Coupling coefficient of a rectangular corrugation of any order

A guide whose effective index alternates between n₁ and n₂ couples its forward mode to its backward mode near each Bragg wavelength. To first order in Δn = n₁ − n₂, the coupling coefficient of order m is

κₘ = 2 |Δn| |sin(πmD)| / (m λ_B).

Here D is the fraction of the period Λ that has index n₁, and λ_B is the vacuum wavelength of the m-th Bragg resonance. This first-order coupling vanishes when mD is an integer. A coupling of second order in Δn can remain there, and it is derived below.

1. Premises and conventions

Time dependence is exp(−iωt), so exp(+iβz) travels towards +z. The vacuum wavenumber is k = ω/c = 2π/λ. The model rests on these premises:

(a) One guided mode is described by a scalar amplitude E(z) that obeys

E″ + k² n(z)² E = 0,

with E and E′ continuous at every step. Radiation, absorption and coupling to other guided modes are left out.

(b) n(z) has period Λ. It equals n₁ over a length DΛ and n₂ over the remaining (1 − D)Λ, with 0 < D < 1. Both indices are real and positive, and they are taken at the wavelength under study.

(c) |Δn| is small compared with the mean index n̄ = D n₁ + (1 − D) n₂. The order m = 1, 2, 3, … and the duty cycle D stay fixed while Δn is made small.

The mean propagation constant is β = k n̄. The Bragg condition of order m is β = mπ/Λ, which is equivalent to

λ_B = 2 n̄ Λ / m.

The detuning is δ = β − mπ/Λ. The region of interest is the one where δ is of first order in Δn.

2. Fourier coefficients of the corrugation

Write n(z) = n̄ + ν(z). From the definition of n̄,

ν = (1 − D) Δn in the sections of index n₁,
ν = −D Δn in the sections of index n₂.

The mean of ν over a period is D(1 − D)Δn − (1 − D)D Δn = 0. Expand ν in harmonics:

ν(z) = Σₚ νₚ exp(2πipz/Λ),
νₚ = (1/Λ) ∫ ν(z) exp(−2πipz/Λ) dz over one period.

Place z = 0 at the centre of a section of index n₁. Then ν is even, and the exponential may be replaced by a cosine. For p = m ≠ 0, adding the constant D Δn to ν leaves the integral unchanged, because a cosine with m full cycles integrates to zero. The shifted function equals Δn for |z| < DΛ/2 and zero in the rest of the period. Therefore

νₘ = (Δn/Λ) ∫ cos(2πmz/Λ) dz from −DΛ/2 to DΛ/2
   = Δn sin(πmD) / (πm).

The coefficient is real, and ν₋ₘ = νₘ. Another choice of origin multiplies νₘ by a phase factor and leaves |νₘ| unchanged.

3. Equations for the forward and backward amplitudes

Define a(z) and b(z) at each point through the field and its slope:

E = a exp(iβz) + b exp(−iβz),
E′ = iβ [a exp(iβz) − b exp(−iβz)].

These two equations determine a and b uniquely. Differentiating the first and comparing with the second gives

a′ exp(iβz) + b′ exp(−iβz) = 0.

Differentiating the second and inserting the wave equation gives

iβ [a′ exp(iβz) − b′ exp(−iβz)] = −k² (n² − n̄²) E.

The first of these relations turns the bracket into 2a′ exp(iβz). Solving for a′, and then for b′, yields

a′ = iu [a + b exp(−2iβz)],
b′ = −iu [b + a exp(2iβz)],
u(z) = k (n² − n̄²) / (2n̄).

No term has been dropped up to here. In particular, no second derivative of an amplitude has been neglected.

Since n² − n̄² = 2n̄ν + ν², the function u equals kν plus a term of second order in Δn. To first order, u = kν.

4. Averaging over one period

Both derivatives are proportional to u, so a and b change over one period by amounts of first order in Δn. Inside an integral over one period they may be held at their initial values. The resulting error in each increment is of second order.

Split the fast phase with β = mπ/Λ + δ:

exp(−2iβz) = exp(−2πimz/Λ) exp(−2iδz).

The last factor also changes by a first-order amount over a period and may be held fixed. The increment of a over one period is then

a(z + Λ) − a(z) = i a ∫ u dz′ + i b exp(−2iδz) ∫ u exp(−2πimz′/Λ) dz′.

To first order, the first integral is zero because ν has zero mean. The second integral is kΛνₘ. The increment of b follows in the same way with ν₋ₘ = νₘ. Dividing by Λ gives the coupled-mode equations for the averaged amplitudes:

a′ = i g b exp(−2iδz),
b′ = −i g a exp(2iδz),
g = k νₘ.

When sin(πmD) ≠ 0, a length 1/|g| contains a number of periods proportional to 1/|Δn|. Each period adds an error of order Δn², so the accumulated error is of order Δn and tends to zero with Δn.

The coupling coefficient is κₘ = |g|. As δ is of first order, replacing k by 2π/λ_B changes g by a second-order amount. Hence

κₘ = (2π/λ_B) |Δn| |sin(πmD)| / (πm)
   = 2 |Δn| |sin(πmD)| / (m λ_B).

With the Bragg condition mλ_B = 2n̄Λ, the coupling per period takes the form

κₘ Λ = |Δn| |sin(πmD)| / n̄.

At fixed n̄ and Δn, the order therefore enters the coupling per period through the sine alone. The coupling per unit length has an additional factor 1/m at fixed λ_B.

5. What the coefficient measures

Set a = A exp(−iδz) and b = B exp(iδz). The coupled-mode equations become

A′ = iδA + igB,
B′ = −igA − iδB.

Differentiating once more and substituting gives

A″ = (κₘ² − δ²) A,

and the same equation for B. For |δ| < κₘ the solutions grow or decay exponentially, which defines the stop band. At its centre the amplitude decay constant is κₘ.

Now let a grating of length L join guides of index n̄ at both ends. Light enters at z = 0, and no light enters from the far side, so b(L) = 0. At δ = 0 the solution is

a(z) = a(0) cosh[g(L − z)] / cosh(gL),
b(z) = i a(0) sinh[g(L − z)] / cosh(gL).

Substitution confirms a′ = igb, b′ = −iga and b(L) = 0. The power reflectance at the Bragg wavelength is

R = |b(0)/a(0)|² = tanh²(κₘL).

6. Choosing the duty cycle

For a given order, |sin(πmD)| reaches 1 at D = (j − 1/2)/m with j = 1, …, m. The largest first-order coupling is 2|Δn|/(mλ_B).

The table gives κₘ in units of 2|Δn|/λ_B, with λ_B and Δn held the same in all entries:

D   | m = 1 | m = 2 | m = 3
1/2 | 1     | 0     | 1/3
1/3 | √3/2  | √3/4  | 0
1/4 | √2/2  | 1/2   | √2/6

Exchanging D and 1 − D leaves each entry unchanged, because |sin(πm − πmD)| = |sin(πmD)|.

The choice of duty cycle rests on the first-order coupling g = kνₘ of section 4, plotted here with its sign against D for the first three orders, with λ_B and Δn held fixed. The distance of a curve from the zero line is κₘ. The curves for m = 2 and m = 3 cross that line where mD is an integer, and between the zeros each order reaches the same largest magnitude, 1/m, at every extremum.

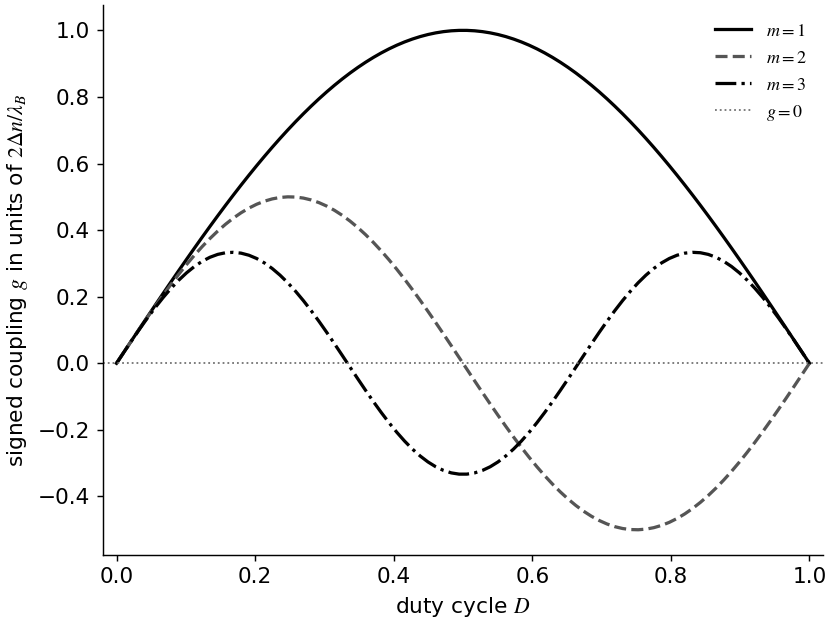

7. Independent check from the period matrix

The two-index model can also be solved without an expansion in Δn. This tests the factor in κₘ and settles what happens at the zeros of the table.

In a section of index nⱼ and phase thickness φⱼ, the vector (E, E′/k) is multiplied by

Mⱼ = [[cos φⱼ, sin φⱼ/nⱼ], [−nⱼ sin φⱼ, cos φⱼ]],

where φ₁ = k n₁DΛ and φ₂ = k n₂(1 − D)Λ. Each matrix has determinant 1. The period matrix M₂M₁ therefore has two eigenvalues whose product is 1, and half its trace is

T = cos φ₁ cos φ₂ − ½ (n₁/n₂ + n₂/n₁) sin φ₁ sin φ₂
  = cos(φ₁ + φ₂) − [Δn²/(2n₁n₂)] sin φ₁ sin φ₂.

At λ_B the total phase is φ₁ + φ₂ = k n̄Λ = mπ, so sin φ₂ = −(−1)ᵐ sin φ₁. This gives

T = (−1)ᵐ [1 + Δn² sin²φ₁/(2n₁n₂)].

The eigenvalues are (−1)ᵐ exp(±αΛ), where α ≥ 0 is the amplitude decay constant. Thus cosh(αΛ) equals the square bracket. Using cosh x − 1 = 2 sinh²(x/2),

sinh(αΛ/2) = |Δn| |sin φ₁| / (2√(n₁n₂)).

To expand this, write n₁ = n̄ + (1 − D)Δn. At λ_B,

φ₁ = πmD n₁/n̄ = πmD + πmD(1 − D)Δn/n̄.

If mD is not an integer, the leading term is αΛ = |Δn| |sin(πmD)|/n̄. This agrees with κₘΛ from section 4, including the factor.

If mD is an integer, the first part of φ₁ is a multiple of π. Then |sin φ₁| is πmD(1 − D)|Δn|/n̄ to leading order, and

α = πmD(1 − D) Δn²/(n̄²Λ) = 2πD(1 − D) Δn²/(n̄λ_B).

Thus the first-order coupling vanishes at integer mD, while a decay constant proportional to Δn² remains at λ_B.

The decay constant at λ_B vanishes completely when φ₁ = pπ with an integer p between 1 and m − 1. Then φ₂ = (m − p)π, so each section holds a whole number of half wavelengths. Solving D n₁/n̄ = p/m for the duty cycle gives

D = p n₂ / [p n₂ + (m − p) n₁].

This tends to p/m as Δn tends to zero. For m = 1 no such p exists, so a first-order grating with 0 < D < 1 and Δn ≠ 0 has a nonzero decay constant at λ_B.

8. Numerical illustration: a first-order silicon strip grating

Consider a model silicon strip with both sidewalls recessed by d = 10 nm in the narrow sections. The Bragg wavelength is 1550 nm, the duty cycle of the wide sections is D = 0.5, and the grating has 160 periods. The order is m = 1.

Two model parameters are assumed at this wavelength: an effective index n₁ = 2.44 for the wide sections, and a constant slope s = 0.0018 nm⁻¹ of effective index against strip width. The results below are therefore those of the model strip.

Two recesses reduce the width by 2d, so

Δn = 2sd = 0.0360,
n₂ = n₁ − Δn = 2.404,
n̄ = 2.422.

The Bragg condition fixes the period:

Λ = λ_B/(2n̄) = 320.0 nm.

The coupling coefficient is

κ₁ = 2Δn |sin(πD)|/λ_B = 465 cm⁻¹.

The period matrix of section 7, evaluated with the same indices, gives α = 464.49 cm⁻¹, against κ₁ = 464.52 cm⁻¹ when the latter is written with the same number of figures.

The grating length is L = 51.2 µm, so κ₁L = 2.38. The reflectance at the Bragg wavelength is

R = tanh²(κ₁L) = 0.966.

The period matrix P = M₂M₁ has the distinct eigenvalues −exp(±αΛ) here. The matrix of N periods therefore follows from

(−P)ᴺ = [−P sinh(NαΛ) − I sinh((N − 1)αΛ)] / sinh(αΛ),

where I is the unit matrix, because both sides have the same eigenvectors and eigenvalues. Taking N = 160 and matching E and E′ to guides of index n̄ at both ends gives R = 0.966.

With s, D and λ_B fixed, κ₁ is proportional to d. Each nanometre of recess on both sidewalls contributes 46.5 cm⁻¹ to the coupling coefficient of this model grating.